# Elmore delay of a metal net with three fan-out gates: which resistance goes with which capacitance?

I have a model of a local metal net. A driver output, node 1, feeds a trunk to a branch point, node 2. From there one wire runs to gate X at node 3. Another runs to gate Y at node 4 and continues to gate Z at node 5.

| Wire | Length |
|---|---|
| node 1 to node 2 | 4 µm |
| node 2 to node 3 (X) | 4 µm |
| node 2 to node 4 (Y) | 10 µm |
| node 4 to node 5 (Z) | 20 µm |

All electrical parameters are assumed:

- driver resistance $R_1$: 3000 Ω, between an ideal step source (the root) and node 1
- wire resistance per length $r$: 150 Ω/µm
- wire capacitance to ground per length $c$: 0.2 fF/µm
- driver output capacitance $C_d$: 0.3 fF
- input capacitance $C_g$ of each gate: 0.4 fF

Every node starts at 0 V, and the source steps to $V_0$ at $t=0$. What is the Elmore delay to each gate? Does the branch to X slow down Z, although it isn't on the way? And is the Elmore delay the time at which the gate reaches $V_0/2$?

---

## Answer

The delays are 32.82 ps to X, 41.04 ps to Y and 48.24 ps to Z. The branch to X does slow down Z, by 4.32 ps. The Elmore delay is the first moment of the impulse response, which differs from the half-swing time.

### Deriving the formula

Let $R_n$ be the resistor that feeds node $n$ from the root side, and $C_k>0$ the capacitance from node $k$ to ground. All resistances are positive and constant, and so are the capacitances. Define

$$R_{ki}=\text{sum of the resistors shared by the paths root}\to i\text{ and root}\to k .$$

The capacitor at node $k$ draws the current $C_k\,dv_k/dt$. By Kirchhoff's current law, a resistor carries the sum of these currents over all nodes beyond it. Adding the voltage drops from the root to node $i$, we meet the current of capacitor $k$ in exactly the shared resistors:

$$V_0-v_i=\sum_k R_{ki}C_k\frac{dv_k}{dt}.$$

With the remaining fraction $u_i=1-v_i/V_0$, this becomes

$$u_i=-\sum_k R_{ki}C_k\frac{du_k}{dt},\qquad u_i(0)=1. \tag{1}$$

**The response settles.** Let $\mathbf R$ be the matrix of the $R_{ki}$ and $\mathbf C$ the diagonal matrix of the $C_k$. For any real vector $x$,

$$x^{T}\mathbf R\,x=\sum_n R_n\Big(\sum_{k\text{ at or beyond }n}x_k\Big)^2 .$$

This vanishes only if every inner sum vanishes. Working from the ends of the tree towards the root, that forces each $x_k=0$. So the symmetric matrix $\mathbf S=\mathbf C^{1/2}\mathbf R\,\mathbf C^{1/2}$ has positive eigenvalues $\tau_n$, which are times. With its orthonormal eigenvectors $w_n$, the solution of (1) is

$$u_i(t)=\frac{1}{\sqrt{C_i}}\sum_n w_{n,i}\Big(\sum_k w_{n,k}\sqrt{C_k}\Big)e^{-t/\tau_n}. \tag{2}$$

Every $u_i$ therefore decays to zero exponentially.

**The first moment.** The impulse response is the time derivative of the unit-step response, $h_i=-du_i/dt$. Integrating by parts, with $t\,u_i\to0$ at both limits,

$$T_i=\int_0^\infty t\,h_i\,dt=\int_0^\infty u_i\,dt .$$

Now integrate (1) over time. Each $u_k$ falls from 1 to 0, so

$$\boxed{T_i=\sum_k R_{ki}C_k}$$

Grouping the terms by resistor instead of by capacitor gives an equivalent form:

$$T_i=\sum_{n\text{ on path to }i}R_n\,C_n^{\downarrow},\qquad C_n^{\downarrow}=\sum_{k\text{ at or beyond }n}C_k .$$

### Turning the wires into a tree

Replace each wire of length $l$ by its resistance $rl$, with capacitance $cl/2$ at either end. This keeps the first moments at the nodes of the uniformly distributed wire. To see this, cut the wire into short pieces and apply the formula. With a capacitance $C_b$ beyond its far end, the wire's own resistance contributes

$$\int_0^l r\,[c(l-y)+C_b]\,dy=rl\left(\frac{cl}{2}+C_b\right),$$

which is also what the two half-capacitances give. Resistors nearer the root see the full $cl$ in both cases.

Writing $l_n$ for the length of the wire that feeds node $n$, the node capacitances are

- $C_1=C_d+cl_2/2$ = 0.70 fF
- $C_2=c(l_2+l_3+l_4)/2$ = 1.80 fF
- $C_3=C_g+cl_3/2$ = 0.80 fF
- $C_4=C_g+c(l_4+l_5)/2$ = 3.40 fF
- $C_5=C_g+cl_5/2$ = 2.40 fF

### The delays

Since 1 Ω = 1 V/A and 1 F = 1 A s/V, the product Ω·F is a second, and 1 kΩ · 1 fF = 1 ps.

| $n$ | $R_n$ (Ω) | $C_n^{\downarrow}$ (fF) | $R_nC_n^{\downarrow}$ (ps) |
|---|---|---|---|
| 1 | 3000 | 9.10 | 27.30 |
| 2 | 600 | 8.40 | 5.04 |
| 3 | 600 | 0.80 | 0.48 |
| 4 | 1500 | 5.80 | 8.70 |
| 5 | 3000 | 2.40 | 7.20 |

Add the rows on each path:

- **X** (rows 1, 2, 3): $T_3$ = 32.82 ps
- **Y** (rows 1, 2, 4): $T_4$ = 41.04 ps
- **Z** (rows 1, 2, 4, 5): $T_5$ = 48.24 ps

The shared-resistance form gives the same delay for Z:

$$T_5=R_1C_1+(R_1+R_2)(C_2+C_3)+(R_1+R_2+R_4)C_4+(R_1+R_2+R_4+R_5)C_5 .$$

Its four terms are 2.10 ps, 9.36 ps, 17.34 ps and 19.44 ps, which add up to 48.24 ps.

### What the branch to X costs Z

The branch to X shares $R_1$ and $R_2$ with the path to Z. Its capacitance is the wire's $cl_3$ plus one gate, so it adds

$$\Delta T_5=(R_1+R_2)(cl_3+C_g),$$

or 4.32 ps. The branch's own resistance $R_3$ does not appear, because no current on its way to Z passes through it.

### Elmore delay and half-swing time

The half-swing time $t_{50}$ solves $u_i(t_{50})=1/2$. Putting the node values into (2) and solving numerically gives, for the tree with half-capacitances at the wire ends:

| Gate | $T_i$ (ps) | $t_{50}$ (ps) |
|---|---|---|
| X | 32.82 | 18.42 |
| Y | 41.04 | 28.27 |
| Z | 48.24 | 36.14 |

At all three gates of this net, the voltage passes $V_0/2$ before the Elmore delay has elapsed. Both measures put the gates in the same order: X first, then Y, then Z.

The gate voltage $v_i/V_0$ is plotted against the time after the source step, for the tree with half-capacitances at the wire ends, a driver resistance of 3000 Ω and the other net parameters as given above. Each curve crosses the half-swing line to the left of the vertical line that marks its own Elmore delay.

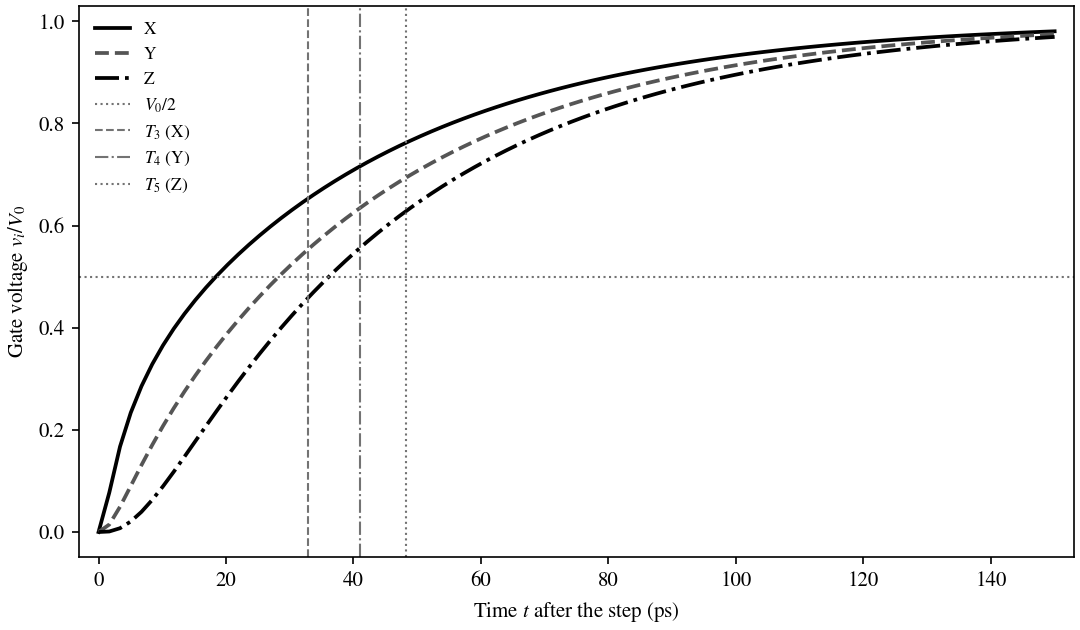

